# Limits of range precision with a Gaussian timing response

Dear colleague,

If the timing response of a demodulating pixel is a Gaussian of standard deviation $s$, its range error at fixed mean charge is least at the modulation frequency $f_*=1/(2\pi s)$, where the contrast has fallen to $e^{-1/2}$ of its low-frequency value. For your pinned-photodiode demodulator, with $s$ = 1 ns, this is 159 MHz. I first derive the result for small phase noise. I then take the frequency, the spread, the charge, the distance interval and a slow transfer tail to their small and large limits.

## Model and conventions

Light modulated at the frequency $f=\omega/2\pi$ returns from a single target at distance $d$ with the phase lag $\phi=2\omega d/c$, where $c$ is the speed of light. During an exposure $T$ of a whole number of periods, electrons are generated as a Poisson process of rate

$$r(t)=\frac{N_b+N_s\left[1+m\cos(\omega t-\phi)\right]}{T}.$$

Here $N_s$ is the mean number of signal electrons, $N_b$ the mean number from steady background light and dark current, and $0<m\le1$ the modulation depth. By fixed mean charge I mean that $N_s$ and $N_b$ do not depend on $f$. I hold $m$ fixed as well.

Each electron is sorted with a timing error $u$, drawn independently from a Gaussian of standard deviation $s$. Calibration removes the mean delay. By the displacement theorem the process remains Poisson, and its rate is convolved with the distribution of $u$. The constant part of the rate is unchanged, and the modulated part is multiplied by

$$H(\omega)=\int_{-\infty}^{\infty}\frac{e^{-(u/s)^2/2}}{\sqrt{2\pi}\,s}\,e^{-i\omega u}\,du=e^{-\omega^2s^2/2}.$$

The pixel has four storage nodes, $k=0,1,2,3$. Node $k$ collects during the quarter period centred on $\omega t=k\pi/2$. Averaging the cosine over that window gives a factor $\eta=\sin(\pi/4)/(\pi/4)=2\sqrt2/\pi$. The four counts $n_k$ are independent, with means

$$\langle n_k\rangle=B+A\cos\left(\phi-\frac{k\pi}{2}\right),\qquad A=A_0\,e^{-\omega^2s^2/2},\tag{1}$$

where $B=(N_s+N_b)/4$ and $A_0=m\eta N_s/4$. I call $A/B$ the contrast. Reading adds independent Gaussian noise of $\rho$ electrons rms to each count.

For the numbers I assume a model pixel with $N_s$ = 10000, $N_b$ = 2000, $\rho$ = 5 and $m$ = 1. The contrasts and range errors quoted below belong to this model.

## From counts to range error

The half differences $I=(n_0-n_2)/2$ and $Q=(n_1-n_3)/2$ have the means $A\cos\phi$ and $A\sin\phi$. They are independent, and each has the variance $V/2$, with $V=B+\rho^2$. We estimate the phase as the argument of $I+iQ$ and take its error $\delta\phi$ between $-\pi$ and $\pi$.

Write $I+iQ=Ae^{i\phi}(1+a+ib)$. In terms of the fluctuations $\delta I$ and $\delta Q$,

$$a=\frac{\delta I\cos\phi+\delta Q\sin\phi}{A},\qquad b=\frac{\delta Q\cos\phi-\delta I\sin\phi}{A}.$$

These two variables have zero mean, are uncorrelated, and share the variance $\sigma_\phi^2=(V/2)/A^2$. For $\sigma_\phi\ll1$ the phase error is $\delta\phi=b$ to first order. Provided the number of whole phase cycles is known, the rms range error is

$$\sigma_d=\frac{c\,\sigma_\phi}{2\omega}=\frac{c\sqrt V}{2\sqrt2\,\omega A}.\tag{2}$$

At fixed mean charge and read noise $V$ is constant, so $\sigma_d\propto1/(\omega A)$.

## Dimensional analysis and the optimum

The dimensional quantities on the right of (2) are $c$, $\omega$ and $s$. They form one dimensionless group, $x=\omega s$, and we may take $cs$ as the unit of length. An optimum must therefore lie at $\omega$ equal to a pure number divided by $s$. Dimensions leave that number free to depend on the counts, but inserting (1) into (2) shows that the counts factor out:

$$\sigma_d=\frac{cs}{2}\,\varepsilon\,G(x),\qquad G(x)=\frac{e^{x^2/2}}{x},\qquad \varepsilon=\frac{\sqrt{2(N_s+N_c)}}{m\eta N_s}.\tag{3}$$

Here $N_c=N_b+4\rho^2$ collects the noise that does not come from the signal. The number $\varepsilon$ is the phase noise at low frequency, and $\sigma_\phi=\varepsilon e^{x^2/2}$.

The logarithmic slope of $G$ is

$$\frac{d\ln G}{d\ln x}=x^2-1.\tag{4}$$

It is negative for $x<1$ and positive for $x>1$, so $G$ has a single minimum, at $x=1$. There

$$f_*=\frac{1}{2\pi s},\qquad \frac{A}{A_0}=e^{-1/2},\qquad \sigma_*=\frac{\sqrt e}{2}\,cs\,\varepsilon.\tag{5}$$

Since $B$ is fixed, the contrast falls by the same factor as $A$, namely 0.607. In the model it goes from 0.750 at low frequency to 0.455 at the optimum. With $cs/2$ = 150 mm and $\varepsilon$ = 0.0173 rad, the least range error is $\sigma_*$ = 4.27 mm.

## Low and high frequency

For $x\ll1$, expanding the exponential gives

$$\sigma_d=\frac{c\,\varepsilon}{2\omega}\left[1+\frac{x^2}{2}+O(x^4)\right].$$

The spread drops out of the leading term, and the error falls as $1/f$.

For $x\gg1$, with $\sigma_\phi$ still small, the useful form is

$$\ln G=\frac{x^2}{2}\left(1-\frac{2\ln x}{x^2}\right).$$

The loss of amplitude sets the leading term, and the gain from a shorter period is a logarithmic correction. The optimum is the crossover between these regimes: the two contributions to the slope (4) cancel there.

Near the optimum, put $v=\ln(f/f_*)$. Then

$$\ln\frac{\sigma_d}{\sigma_*}=\frac{e^{2v}-1}{2}-v=v^2+\frac23v^3+O(v^4).$$

A small mistuning thus costs precision in second order. The values of this logarithm at $v$ and $-v$ differ by $\sinh 2v-2v$, which is positive for $v>0$. Too high a frequency therefore costs more than one too low by the same ratio. At $f_*/2$ the error is 1.37 times $\sigma_*$, and at $2f_*$ it is 2.24 times $\sigma_*$. Solving $G(x)/\sqrt e$ = 1.1 shows that the error stays within that factor of its minimum from 113 to 211 MHz.

Equations (1) and (3) give these values for the model:

| $f$ (MHz) | $x$ | $A/A_0$ | $\sigma_\phi$ (rad) | $\sigma_d$ (mm) |
|---|---|---|---|---|
| 20 | 0.126 | 0.992 | 0.0174 | 20.8 |
| 50 | 0.314 | 0.952 | 0.0182 | 8.66 |
| 100 | 0.628 | 0.821 | 0.0210 | 5.02 |
| 159 | 1 | 0.607 | 0.0285 | 4.27 |
| 250 | 1.57 | 0.291 | 0.0593 | 5.66 |
| 300 | 1.88 | 0.169 | 0.102 | 8.12 |

## Small and large spread

At fixed frequency the spread multiplies the error by $e^{\omega^2s^2/2}$. The penalty is the quadratic correction $\omega^2s^2/2$ for $s\ll1/\omega$, and it grows exponentially in $s^2$ beyond the crossover $s=1/\omega$. If you retune to $f_*$ for each spread, (5) gives $\sigma_*\propto s$ instead. Halving $s$ while staying at the old optimum multiplies the error by $e^{-3/8}$ = 0.687. Doubling the frequency as well brings that factor to $1/2$.

The range error first follows the $1/f$ line of a pixel without spread, passes through its minimum $\sigma_*$ = 4.27 mm at $f_*$ = 159 MHz, and then rises steeply. With half the spread it follows that line further and reaches half the error at twice the frequency. The curves show the small-noise result (3) on logarithmic axes for $s$ = 1 ns, half that value and zero, with $\varepsilon$ held at 0.0173 rad.

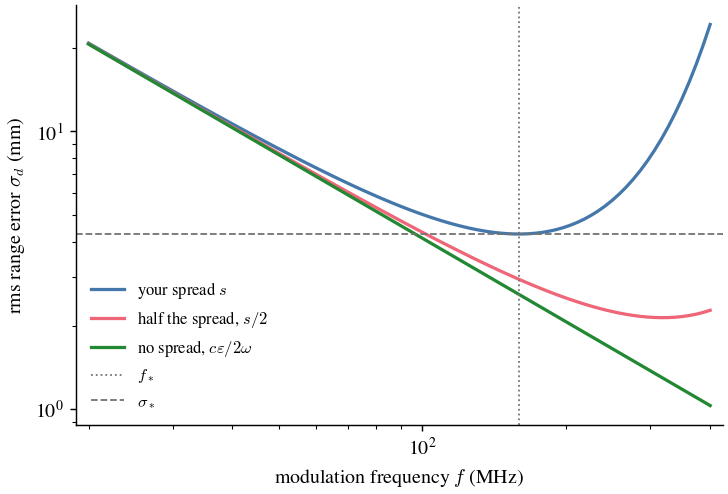

Suppose the timing error of each electron is the sum of two independent Gaussian parts, of width $s_1$ from charge transfer and $s_2$ from all other causes. Their transforms multiply, so $s^2=s_1^2+s_2^2$. For $s_2\ll s_1$,

$$s=s_1\left[1+\frac{s_2^2}{2s_1^2}+\dots\right],$$

and the opposite limit follows by exchanging the indices. The smaller part enters $f_*$ and $\sigma_*$ in second order, and the crossover lies at $s_1=s_2$.

## Strong and weak signal

In (3) the charge acts through $\varepsilon$, whose two limits are

$$\varepsilon=\frac{\sqrt2}{m\eta\sqrt{N_s}}\left[1+\frac{N_c}{2N_s}+\dots\right]\qquad(N_s\gg N_c),$$

$$\varepsilon=\frac{\sqrt{2N_c}}{m\eta N_s}\left[1+\frac{N_s}{2N_c}+\dots\right]\qquad(N_s\ll N_c).$$

Signal shot noise governs the first limit; background, dark charge and read noise govern the second. The leading terms meet at $N_s=N_c$, which is 2100 electrons in the model. The assumed signal lies above this crossover. Passing through it changes the exponent of $\sigma_*$ against $N_s$ from $-1/2$ to $-1$ and leaves the optimum of (3) at $x=1$.

The charge does move the optimum at the next order in the phase noise. Continue the expansion of the phase error:

$$\delta\phi=\operatorname{Im}\ln(1+a+ib)=b-ab+a^2b-\frac{b^3}{3}+\dots,$$

$$\delta\phi^2=b^2-2ab^2+3a^2b^2-\frac23b^4+\dots$$

We order the averages in inverse powers of the counts, at fixed $A/V$. To leading order the fourth moments take their Gaussian values, $\langle a^2b^2\rangle=\sigma_\phi^4$ and $\langle b^4\rangle=3\sigma_\phi^4$, and together contribute $\sigma_\phi^4$. The third cumulant of a Poisson count equals its mean, so the third cumulants of $I$ and $Q$ are $(A/4)\cos\phi$ and $(A/4)\sin\phi$. These give $\langle ab^2\rangle=[\sin(2\phi)/A]^2/8$, and hence

$$\langle\delta\phi^2\rangle=\sigma_\phi^2\left[1+\sigma_\phi^2-\frac{V^{-1}}{2}\sin^2(2\phi)+\dots\right].\tag{6}$$

Averaged over a uniformly distributed target phase, the last term shown becomes $-V^{-1}/4$, which is independent of frequency. To this order we must therefore minimise $\ln G^2+\varepsilon^2e^{x^2}$. The condition is $1-1/x^2+\varepsilon^2e^{x^2}=0$, with the solution

$$x_*=1-\frac{e\,\varepsilon^2}{2}+O(\varepsilon^4).$$

In the model this lowers the optimum frequency by 0.041 percent.

Equation (6) also locates the boundary of the small-noise regime, where the correction $\sigma_\phi^2$ reaches unity. For $\varepsilon<1$ this happens at $x=\sqrt{2\ln(1/\varepsilon)}$, or 453 MHz in the model. If you stay at $f_*$ and reduce the signal, it happens at $\varepsilon=e^{-1/2}$. Solving that quadratic equation for $N_s$ gives

$$N_1=\frac{e+\sqrt{e^2+2e\,m^2\eta^2N_c}}{m^2\eta^2},$$

which is 122 electrons in the model. The law $\sigma_*\propto1/N_s$ thus holds in the window $N_1\ll N_s\ll N_c$.

## Short and long distance intervals

The phase repeats when the distance changes by

$$d_u=\frac{c}{2f}=\frac{\pi cs}{x}.$$

At the optimum $d_u=\pi cs$, which is 0.942 m for your spread. The ratio $\sigma_*/d_u=\sqrt e\,\varepsilon/(2\pi)$ is independent of $s$. A faster pixel, run at its own optimum, shrinks the error and the unambiguous interval in the same proportion.

Let the target be known to lie in an interval of length $D$, and count errors modulo $d_u$. A measurement at one frequency is unambiguous if $d_u\ge D$, that is, if $x\le\pi cs/D$. For $D\le\pi cs$ this admits $x=1$, and the best error is $\sigma_*$, independent of $D$. For $D>\pi cs$, (4) shows that the error decreases throughout the allowed frequencies. The best choice is then the highest of them, $f=c/(2D)$, and

$$\sigma_d=\frac{\varepsilon D}{2\pi}\exp\left[\frac12\left(\frac{\pi cs}{D}\right)^2\right]=\frac{\varepsilon D}{2\pi}\left[1+\frac12\left(\frac{\pi cs}{D}\right)^2+\dots\right].$$

For $D\gg\pi cs$ the interval replaces $cs$ as the length that sets the error. An assumed interval of 5 m requires $f$ = 30.0 MHz and gives $\sigma_d$ = 14.0 mm. The timing spread raises this error by 1.8 percent over its value at $s=0$.

## A short and a long transfer tail

To give the photodiode a slow transfer step, add to each electron's timing error an independent, exponentially distributed delay of mean $\tau$. This multiplies $H$ by $1/(1+i\omega\tau)$, and I take the phase of that factor to be removed by calibration. There is now a second dimensionless group, $\lambda=\tau/s$. With $y=x^2$, equation (2) becomes

$$\sigma_d=\frac{cs\,\varepsilon}{2}\sqrt{\frac{e^y(1+\lambda^2y)}{y}},\qquad \frac{d\ln\sigma_d^2}{dy}=1-\frac{1}{y(1+\lambda^2y)}.$$

The derivative increases with $y$ and vanishes once, where $y(1+\lambda^2y)=1$. At this minimum

$$y_*=\frac{2}{1+\sqrt{1+4\lambda^2}},\qquad \sigma_{\min}=\frac{cs\,\varepsilon}{2}\,\frac{e^{y_*/2}}{y_*},\qquad \frac{A}{A_0}=\sqrt{y_*}\,e^{-y_*/2}.\tag{7}$$

For $\lambda\ll1$ we have $y_*=1-\lambda^2+O(\lambda^4)$, so that

$$\omega_*=\frac1s\left[1-\frac{\lambda^2}{2}+\dots\right],\qquad \sigma_{\min}=\sigma_*\left[1+\frac{\lambda^2}{2}+\dots\right].$$

To this order these are the results (5) with $s$ replaced by the total standard deviation $\sqrt{s^2+\tau^2}$. The relative contrast at the optimum changes in fourth order, as $e^{-1/2}(1-\lambda^4/4+\dots)$.

For $\lambda\gg1$ we have $y_*=1/\lambda-1/(2\lambda^2)+\dots$, and

$$\omega_*=\frac{1}{\sqrt{s\tau}}\left[1-\frac{1}{4\lambda}+\dots\right],\qquad \sigma_{\min}=\frac{c\tau\varepsilon}{2}\left[1+\frac1\lambda+\dots\right].$$

A long tail sets the error through $\tau$, while the frequency is set by the geometric mean of the two times. The leading forms of $\omega_*$ meet at $\tau=s$. For an assumed $\tau$ = 0.5 ns, (7) gives an optimum of 145 MHz and an error of 4.73 mm.

## The crossovers together

Each row varies one parameter under the premise $\sigma_\phi\ll1$, and the first three rows have no tail.

| Parameter | Crossover | Model value | Far below | Far above |
|---|---|---|---|---|
| Frequency $f$ | $1/(2\pi s)$ | 159 MHz | $\sigma_d\propto1/f$ | $\ln G\simeq x^2/2$ |
| Signal $N_s$ | $N_b+4\rho^2$ | 2100 electrons | $\sigma_*\propto1/N_s$ | $\sigma_*\propto1/\sqrt{N_s}$ |
| Interval $D$ | $\pi cs$ | 0.942 m | $\sigma_d=\sigma_*$ | $\sigma_d\simeq\varepsilon D/2\pi$ |
| Tail $\tau$ | $s$ | 1 ns | $\omega_*\simeq1/s$ | $\omega_*\simeq1/\sqrt{s\tau}$ |

With a Gaussian response, small phase noise and errors counted modulo $d_u$, the unambiguous single frequency ($d_u\ge D$) of least error is therefore 159 MHz for a target known to lie within an interval shorter than 0.942 m, and $c/(2D)$ for a longer interval.